\section{Unfaulting radius of an interstitial Frank loop}

Self-interstitials that condense on a $\{111\}$ plane of a diamond-cubic crystal form a disc of extra material, which carries an extrinsic stacking fault and is bounded by a Frank partial dislocation. The fault costs an energy proportional to the area of the disc. A shear across the disc removes the fault, but it lengthens the Burgers vector of the bounding dislocation and so raises the elastic energy. The radius above which this conversion lowers the total energy is the unfaulting radius $R_c$. We derive $R_c$ in terms of the fault energy and a core radius, infer these two parameters from the energies of small faulted loops, and follow the errors of those energies into $R_c$.

\subsection{Model and data}

The model rests on four premises.
\begin{enumerate}
\item A single circular loop of radius $R$ lies in the $(111)$ plane of an infinite, otherwise unstressed medium. The medium is linearly elastic and isotropic, with shear modulus $\mu$ and Poisson ratio $\nu$.
\item The energy of the loop, counted from a perfect crystal with the same number of atoms, is its elastic self-energy plus an energy $\gamma$ per unit area of fault. Entropy is left out.
\item The dislocation core is represented by a cutoff $r_0\ll R$, which is the same before and after conversion. No separate core energy is added.
\item The loop keeps its plane, shape and radius on conversion, and $R_c$ is defined by comparing the energies of the initial and final states.
\end{enumerate}

For the elastic constants we take compiled values for silicon (Oses 2018): $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. We reduce them to isotropic constants by the Voigt average, with $M$ the bulk modulus:
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
M=\frac{C_{11}+2C_{12}}{3},\qquad
\nu=\frac{3M-2\mu}{2(3M+\mu)} .
\label{eq:uf-voigt}
\end{equation}
This gives $\mu=68.0$~GPa and $\nu=0.218$. The cubic lattice parameter is given the assumed value $a=0.54$~nm. All results below belong to this isotropic model of silicon.

The data are the energies $E_i$ of five faulted loops with radii $R_i$, in the form in which an atomistic calculation would report them. They are made for this exercise and rounded to whole electronvolts.
\begin{center}
\begin{tabular}{lccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$R_i$ (nm) & 4 & 8 & 12 & 16 & 20\\
$E_i$ (eV) & 374 & 919 & 1562 & 2273 & 3031\\
$\sigma_i$ (eV) & 2 & 4 & 6 & 8 & 10\\
\hline
\end{tabular}
\end{center}
The radii are taken to be free of error. The errors of the energies, rounding included, are taken to be independent, with zero mean and with standard deviations proportional to the perimeter: $\sigma_i=sR_i$, where $s=0.5$~eV/nm. The problem is to find $\gamma$, $r_0$ and $R_c$, each with its uncertainty.

\subsection{Energies of the faulted and the perfect loop}

The conversion adds a shear in the plane of the loop to the Frank vector:
\begin{equation}
\frac a3[111]+\frac a6[11\bar2]=\frac a2[110].
\label{eq:uf-reaction}
\end{equation}
For the extrinsic fault the added vector is the sum of two Shockley vectors, $\frac a6[2\bar1\bar1]+\frac a6[\bar12\bar1]$. The right side of Eq.~\eqref{eq:uf-reaction} is a lattice translation, so the final loop encloses no fault. The two vectors on the left are perpendicular. If $b_n$ denotes the component of the Burgers vector normal to the loop and $b_s$ the magnitude of its component in the plane, then $b_n^2=a^2/3$ for both loops, while $b_s^2$ changes from $0$ to $a^2/6$. The inserted volume $\pi R^2b_n$ is therefore unchanged. With a volume $a^3/8$ per atom, both loops hold
\begin{equation}
N=\frac{8\pi R^2}{\sqrt3\,a^2}
\label{eq:uf-number}
\end{equation}
interstitials, and the comparison at equal radius is one at equal number of atoms.

The elastic self-energy of a closed dislocation with Burgers vector $\mathbf b$ in an infinite isotropic medium is given by Blin's formula,
\begin{equation}
E_{\mathrm{el}}=\frac{\mu}{8\pi}\oint\!\!\oint\frac{Q}{\rho}\,\mathrm dl_1\,\mathrm dl_2 ,
\label{eq:uf-blin}
\end{equation}
\begin{equation}
Q=(\mathbf b\cdot\mathbf t_1)(\mathbf b\cdot\mathbf t_2)
+\frac{(\mathbf b\times\mathbf t_1)\cdot(\mathbf 1-\mathbf v\mathbf v)\cdot(\mathbf b\times\mathbf t_2)}{1-\nu}.
\label{eq:uf-kernel}
\end{equation}
Here $\mathbf t_1$ and $\mathbf t_2$ are the unit tangents of two line elements, $\rho$ is their distance and $\mathbf v$ is the unit vector along the chord that joins them. We define the cutoff by omitting from Eq.~\eqref{eq:uf-blin} all pairs of elements that are less than an arc length $r_0$ apart. The value of $r_0$ inferred below refers to this rule.

Place the two elements at the polar angles $\psi-\theta/2$ and $\psi+\theta/2$. Then $\rho=2R\sin(\theta/2)$ and $\mathrm dl_1\,\mathrm dl_2=R^2\,\mathrm d\psi\,\mathrm d\theta$. The angle $\psi$ runs over a full turn, and $\theta$ runs from $\theta_0=r_0/R$ to $2\pi-\theta_0$. Let $\mathbf u$ be the radial unit vector at the angle $\psi$ and $\mathbf n$ the normal of the loop, so that $(\mathbf u,\mathbf v,\mathbf n)$ is a right-handed orthonormal basis. In it $\mathbf b=(b_u,b_v,b_n)$, and
\begin{equation}
\begin{aligned}
\mathbf t_{1,2}&=\left(\pm\sin\tfrac\theta2,\ \cos\tfrac\theta2,\ 0\right),\\
\mathbf b\times\mathbf t_{1,2}&=\left(-b_n\cos\tfrac\theta2,\ \pm b_n\sin\tfrac\theta2,\ b_u\cos\tfrac\theta2\mp b_v\sin\tfrac\theta2\right).
\end{aligned}
\end{equation}
The projector $\mathbf 1-\mathbf v\mathbf v$ removes the middle component of the cross products, which leaves
\begin{equation}
Q=b_v^2\cos^2\tfrac\theta2-b_u^2\sin^2\tfrac\theta2
+\frac{(b_n^2+b_u^2)\cos^2\tfrac\theta2-b_v^2\sin^2\tfrac\theta2}{1-\nu}.
\end{equation}
No term couples $b_n$ to the components in the plane, so the normal and shear parts of the energy add. Over a full turn of $\psi$, both $b_u^2$ and $b_v^2$ average to $b_s^2/2$, and the mean of $Q$ is
\begin{equation}
\langle Q\rangle=\frac{1}{1-\nu}\left[b_n^2\cos^2\tfrac\theta2+\frac{2-\nu}{2}\,b_s^2\cos\theta\right].
\end{equation}
Equation~\eqref{eq:uf-blin} becomes
\begin{equation}
E_{\mathrm{el}}=\frac{\mu R}{8(1-\nu)}\left[b_n^2J_n+\frac{2-\nu}{2}\,b_s^2J_s\right],
\label{eq:uf-el}
\end{equation}
where $J_n$ and $J_s$ are the integrals of $\cos^2(\theta/2)/\sin(\theta/2)$ and of $\cos\theta/\sin(\theta/2)$ over the allowed range of $\theta$. On that range $1/\sin(\theta/2)$ integrates to $4\ln\cot(\theta_0/4)$, and $\sin(\theta/2)$ integrates to $4\cos(\theta_0/2)$. With $\cos^2(\theta/2)=1-\sin^2(\theta/2)$ and $\cos\theta=1-2\sin^2(\theta/2)$ we find
\begin{equation}
\begin{aligned}
\frac{J_n}{4}&=\ln\cot\frac{\theta_0}{4}-\cos\frac{\theta_0}{2}
=\ln\frac{4}{\theta_0}-1+\frac{5\theta_0^2}{48}+O(\theta_0^4),\\
\frac{J_s}{4}&=\ln\cot\frac{\theta_0}{4}-2\cos\frac{\theta_0}{2}
=\ln\frac{4}{\theta_0}-2+\frac{11\theta_0^2}{48}+O(\theta_0^4).
\end{aligned}
\label{eq:uf-J}
\end{equation}
By the premise $r_0\ll R$ we drop the terms of order $\theta_0^2$. The energies of the Frank loop and of the perfect loop are then
\begin{equation}
E_F=BR\left[\ln\frac{4R}{r_0}-1\right]+\pi\gamma R^2,
\label{eq:uf-EF}
\end{equation}
\begin{equation}
E_P=BR\left[\ln\frac{4R}{r_0}-1\right]+KR\left[\ln\frac{4R}{r_0}-2\right],
\label{eq:uf-EP}
\end{equation}
with the coefficients
\begin{equation}
B=\frac{\mu a^2}{6(1-\nu)},\qquad K=\kappa B,\qquad \kappa=\frac{2-\nu}{4}.
\label{eq:uf-BK}
\end{equation}
For the model crystal $B=26.38$~eV/nm, $K=11.76$~eV/nm and $\kappa=0.446$.

\subsection{The unfaulting radius}

Because the two loops have the same cutoff, the term in $B$ cancels from their difference. The energy of conversion divided by the radius is
\begin{equation}
F(R)=\frac{E_P-E_F}{R}=K\left[\ln\frac{4R}{r_0}-2\right]-\pi\gamma R .
\label{eq:uf-F}
\end{equation}
This function is strictly concave and tends to $-\infty$ both for small and for large $R$. Its maximum lies at $R=A$, where
\begin{equation}
A=\frac{K}{\pi\gamma},
\end{equation}
and has the value $K[\ln(A/r_0)+\ln 4-3]$. Hence $F$ has two zeros if $A>\mathrm e^3r_0/4$. At either zero $R/A=\ln(4R/r_0)-2$. The smaller zero has $R<A$ and therefore $R<\mathrm e^3r_0/4$, which is about five core radii; we discard it under the premise $r_0\ll R$. The larger zero is the unfaulting radius:
\begin{equation}
R_c=\frac{\mu a^2(2-\nu)}{24\pi\gamma(1-\nu)}\left[\ln\frac{4R_c}{r_0}-2\right].
\label{eq:uf-Rc}
\end{equation}
Between the two zeros the Frank loop has the lower energy. For $R>R_c$ conversion to the perfect loop lowers the energy.

To solve Eq.~\eqref{eq:uf-Rc}, denote its bracket by $L$. Then
\begin{equation}
R_c=AL,\qquad L\,\mathrm e^{-L}=\frac{\mathrm e^2}{4}\,\frac{r_0}{A},\qquad L>1 .
\label{eq:uf-L}
\end{equation}
The function $L\,\mathrm e^{-L}$ decreases monotonically for $L>1$, so the solution is unique. Small changes of the parameters obey $\delta\ln R_c=\delta\ln A+\delta L/L$ and $\delta L=\delta\ln R_c-\delta\ln r_0$. Eliminating $\delta L$ gives
\begin{equation}
\delta\ln R_c=\frac{L}{L-1}\,(\delta\ln K-\delta\ln\gamma)-\frac{\delta\ln r_0}{L-1}.
\label{eq:uf-log}
\end{equation}
An increase of either $\gamma$ or $r_0$ lowers $R_c$, and a relative change of $\gamma$ weighs $L$ times as much as the same relative change of $r_0$.

\subsection{Inversion of the data}

The unknowns enter Eq.~\eqref{eq:uf-EF} as $\gamma$ and $\ln r_0$, and the energy is linear in both. Using $a$ as the reference length in the logarithm, we subtract the known part and form the reduced data
\begin{equation}
y_i=\frac{E_i}{R_i}-Bh_i,\qquad h_i=\ln\frac{4R_i}{a}-1 .
\label{eq:uf-y}
\end{equation}
The model predicts that they lie on a straight line,
\begin{equation}
y=c+kR,\qquad c=B\ln\frac{a}{r_0},\qquad k=\pi\gamma .
\label{eq:uf-line}
\end{equation}
The slope gives the fault energy and the intercept gives the core radius. Every $y_i$ has the same standard deviation, $\sigma_i/R_i=s$, so the least-squares estimate minimises $\chi^2=\sum_i\varepsilon_i^2/s^2$, with residuals $\varepsilon_i=y_i-c-kR_i$. Let a bar denote the mean over the five loops. Setting the derivatives of $\chi^2$ with respect to $c$ and $k$ to zero gives
\begin{equation}
k=\sum_iw_iy_i,\qquad c=\bar y-k\bar R,\qquad
w_i=\frac{R_i-\bar R}{S},\qquad S=\sum_i(R_i-\bar R)^2 .
\label{eq:uf-fit}
\end{equation}
Here $\bar R=12$~nm and $S=160$~nm$^2$. The reduced data and the residuals of the fit, both in eV/nm, are as follows.
\begin{center}
\begin{tabular}{lccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$y_i$ & $30.47$ & $33.56$ & $38.15$ & $42.46$ & $46.06$\\
$\varepsilon_i$ & $0.35$ & $-0.57$ & $0.01$ & $0.31$ & $-0.10$\\
\hline
\end{tabular}
\end{center}
The fit has $c=26.12$~eV/nm and $k=1.002$~eV/nm$^2$. Its minimum is $\chi^2=2.2$, below the expectation value 3 for five data and two parameters, so the stated errors account for the scatter about the line. The parameters of the model follow as
\begin{equation}
\gamma=\frac{k}{\pi}=51.1\ \mathrm{mJ/m^2},\qquad
r_0=a\,\mathrm e^{-c/B}=0.201\ \mathrm{nm}.
\end{equation}
With this $r_0$ we can check the truncation of Eq.~\eqref{eq:uf-J}. The leading term dropped from $y_i$ is $5B\theta_0^2/48$. It is largest for the smallest loop, where it amounts to $1.4$\,\% of $s$.

The inferred parameters give $A=11.7$~nm, which satisfies $A>\mathrm e^3r_0/4$. Equation~\eqref{eq:uf-L} then yields $L=5.08$ and $R_c=59.6$~nm. By Eq.~\eqref{eq:uf-number} a loop of this radius holds $1.8 \times 10^{5}$ interstitials. The radius is $3.0$ times that of the largest loop in the data, so it is obtained by extrapolation.

\subsection{Propagation of the errors in the data}

The estimates $\bar y$ and $k$ are linear combinations of independent data of equal variance. Since $\sum_iw_i=0$ and $\sum_iw_i^2=1/S$,
\begin{equation}
\operatorname{var}\bar y=\frac{s^2}{5},\qquad
\sigma_k^2=\frac{s^2}{S},\qquad
\operatorname{cov}(\bar y,k)=\frac{s^2}{5}\sum_iw_i=0 .
\label{eq:uf-var}
\end{equation}
The intercept $c=\bar y-k\bar R$ shares the error of the slope:
\begin{equation}
\sigma_c^2=s^2\left(\frac15+\frac{\bar R^2}{S}\right),\qquad
\operatorname{cov}(c,k)=-\frac{s^2\bar R}{S}.
\end{equation}
From $\delta\gamma=\delta k/\pi$ and $\delta\ln r_0=-\delta c/B$ we obtain $\sigma_\gamma=\sigma_k/\pi=2.0$~mJ/m$^2$ and, to first order, $\sigma_{r_0}=r_0\sigma_c/B=0.004$~nm. The correlation coefficient of $\gamma$ and $\ln r_0$ is
\begin{equation}
\operatorname{corr}(\gamma,\ln r_0)=\frac{\bar R}{\sqrt{\bar R^2+S/5}}=0.90.
\end{equation}
It is positive: a set of errors that raises the inferred $\gamma$ tends to raise the inferred $r_0$ as well. By Eq.~\eqref{eq:uf-log} these two changes move $R_c$ in the same direction.

To carry the errors into $R_c$, write Eq.~\eqref{eq:uf-F} in terms of the fitted quantities,
\begin{equation}
F(R)=\kappa B\left[\ln\frac{4R}{a}-2\right]+\kappa c-kR .
\label{eq:uf-Ffit}
\end{equation}
Its slope at the unfaulting radius is $K/R_c-k=-k(L-1)/L$, where we have used $kR_c=KL$. A small change $\delta F$, evaluated at $R_c$, therefore displaces the zero by
\begin{equation}
\delta R_c=G\,\delta F,\qquad G=\frac{L}{(L-1)\,k}.
\label{eq:uf-G}
\end{equation}
Errors in the data produce
\begin{equation}
\delta F=\kappa\,\delta c-R_c\,\delta k=\kappa\,\delta\bar y-(R_c+\kappa\bar R)\,\delta k .
\end{equation}
The two terms of the last form are uncorrelated by Eq.~\eqref{eq:uf-var}, so their variances add. To first order in the errors,
\begin{equation}
\sigma_{R_c}=G\,s\,\sqrt{\frac{\kappa^2}{5}+\frac{(R_c+\kappa\bar R)^2}{S}}
=3.2\ \mathrm{nm}.
\label{eq:uf-sigma}
\end{equation}
Treating $c$ and $k$ as independent would drop the cross term $2\kappa\bar RR_c/S$ under the root and give the smaller value $2.9$~nm.

The slope supplies $99.8$\,\% of the variance in Eq.~\eqref{eq:uf-sigma}, so we test the linearisation on it. Solving $F=0$ again with $k$ changed by $\pm\sigma_k$ at fixed $\bar y$ lowers $R_c$ by $3.06$~nm or raises it by $3.33$~nm. Both shifts lie within a tenth of the linear value, $G(R_c+\kappa\bar R)\sigma_k=3.19$~nm.

Equation~\eqref{eq:uf-sigma} also gives the effect of further data on the error. A sixth loop of radius $R_6$, with the same $s$, changes $\bar R$ to $(5\bar R+R_6)/6$ and $S$ to $S+\frac56(R_6-\bar R)^2$, and it replaces $\kappa^2/5$ by $\kappa^2/6$. For $R_6=40$~nm and unchanged estimates of the parameters, $\sigma_{R_c}$ falls to $1.5$~nm, less than half of its present value.

\subsection{Errors in the fixed inputs}

The inversion has treated $B$ as known. The fault accounts for $13$\,\% of the energy of the largest loop, and it is found by subtracting the elastic part, so an error in $B$ passes into $\gamma$. A change $\delta B$ at fixed $\nu$ alters each $y_i$ by $-h_i\,\delta B$. We split $h_i$ into its own least-squares line and a remainder $q_i$,
\begin{equation}
h_i=c_h+k_hR_i+q_i,\qquad k_h=\sum_iw_ih_i,\qquad c_h=\bar h-k_h\bar R ,
\end{equation}
which gives $k_h=0.0978$~nm$^{-1}$ and $c_h=2.17$. Because the fit is linear in the data,
\begin{equation}
\delta k=-k_h\,\delta B,\qquad \delta c=-c_h\,\delta B,\qquad \delta\varepsilon_i=-q_i\,\delta B .
\label{eq:uf-shift}
\end{equation}
Equation~\eqref{eq:uf-Ffit} contains $B$ explicitly as well as through $c$ and $k$. Collecting the three contributions in Eq.~\eqref{eq:uf-G} gives
\begin{equation}
\delta R_c=G\left\{\kappa\left[\ln\frac{4R_c}{a}-2-c_h\right]+k_hR_c\right\}\delta B .
\label{eq:uf-dB}
\end{equation}
At fixed data, then, $\delta\ln\gamma=-2.6\,\delta\ln B$ and $\delta\ln R_c=3.7\,\delta\ln B$. The second factor is larger than the factor $L/(L-1)=1.25$ that Eq.~\eqref{eq:uf-log} gives at fixed $\gamma$ and $r_0$. An overestimated modulus raises the cost of the shear and also lowers the inferred fault energy, and both effects increase $R_c$.

The choice of isotropic average is one source of such a change. The Reuss average of the same three elastic constants has the same bulk modulus and the shear modulus
\begin{equation}
\mu_{\mathrm R}=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}=64.9\ \mathrm{GPa}.
\end{equation}
The last relation of Eq.~\eqref{eq:uf-voigt} then gives $\nu=0.228$, and $B$ is lower by $3.3$\,\%. Repeating the whole inversion with these constants yields $\gamma=55.5$~mJ/m$^2$, $r_0=0.180$~nm and $R_c=52.6$~nm, with $\chi^2=1.7$. The shift of $R_c$ exceeds $\sigma_{R_c}$, although the stated errors account for the scatter in both fits.

The loop radius $R$ is varied in the figure, which shows the conversion energy per radius $F(R)$ for the Voigt and Reuss fits, and for the Voigt fit with $k$ changed by $\pm\sigma_k$ at fixed $\bar y$. The curves lie close together over the range of the data, $R\le20$~nm, and spread apart in the extrapolation to $R_c$, where each falls through zero. The Reuss curve does so at $52.6$~nm, below the interval from $56.6$ to $63.0$~nm that the error of the slope spans around the Voigt value.

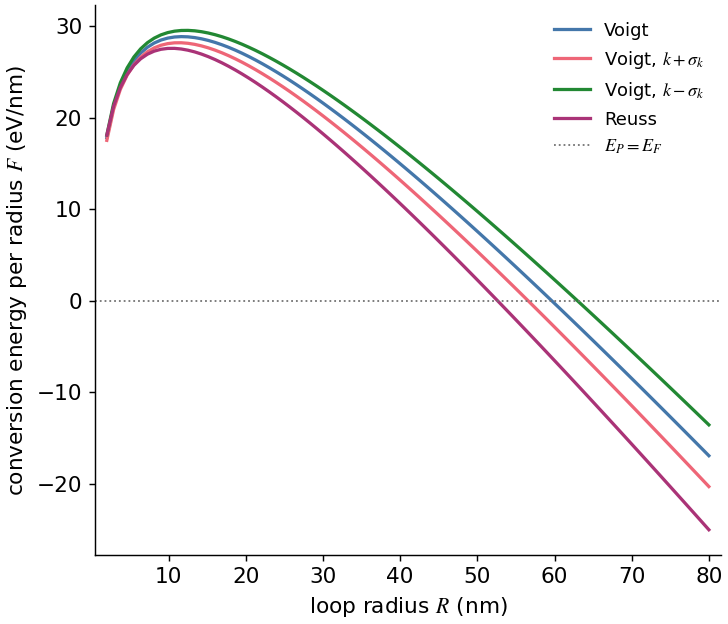

To see how well the data themselves fix $B$, treat it as a third unknown. By Eq.~\eqref{eq:uf-shift} the quantity to be minimised is $\sum_i(\varepsilon_i-q_i\,\delta B)^2$, and the minimum lies at $\delta B=\sum_iq_i\varepsilon_i/\sum_iq_i^2$. The remainders satisfy $\sum_iq_i=\sum_iq_iR_i=0$, so that $\sum_iq_i\varepsilon_i=\sum_iq_iy_i$. This sum has the variance $s^2\sum_iq_i^2$, and hence
\begin{equation}
\sigma_B=\frac{s}{\sqrt{\sum_iq_i^2}}=1.7\ \mathrm{eV/nm}.
\end{equation}
This is $6.5$\,\% of $B$, more than the difference between the two averages. The five energies do not discriminate between them.

The premise of equal cutoffs can be varied in the same way. If the perfect loop has the cutoff $r_0\mathrm e^{\eta}$, Eq.~\eqref{eq:uf-EP} changes by $-(B+K)R\eta$. Then $\delta F=-(B+K)\eta$, and to first order in $\eta$ Eq.~\eqref{eq:uf-G} gives
\begin{equation}
\frac{\delta R_c}{R_c}=-\frac{1+1/\kappa}{L-1}\,\eta=-0.80\,\eta .
\end{equation}
A mismatch $|\eta|=0.067$ shifts $R_c$ by as much as $\sigma_{R_c}$. Since $\eta$ does not occur in Eq.~\eqref{eq:uf-EF}, the energies of faulted loops carry no information about it, and the inferred $R_c$ is conditional on $\eta=0$.

\subsection{Result}

With the Voigt constants and equal cutoffs the solution of the problem is
\begin{equation}
\begin{aligned}
\gamma&=(51.1\pm2.0)\ \mathrm{mJ/m^2},\\
r_0&=(0.201\pm0.004)\ \mathrm{nm},\\
R_c&=(59.6\pm3.2)\ \mathrm{nm},
\end{aligned}
\end{equation}
where each uncertainty is one standard deviation due to the errors of the data. The data were made from Eq.~\eqref{eq:uf-EF} with the Voigt constants and the assumed values $\gamma=50$~mJ/m$^2$ and $r_0=0.2$~nm, with an offset smaller than $2\sigma_i$ added to each energy. For these values Eq.~\eqref{eq:uf-Rc} gives $R_c=61.3$~nm. The inversion recovers the fault energy, the core radius and the unfaulting radius of the model, each within one standard deviation.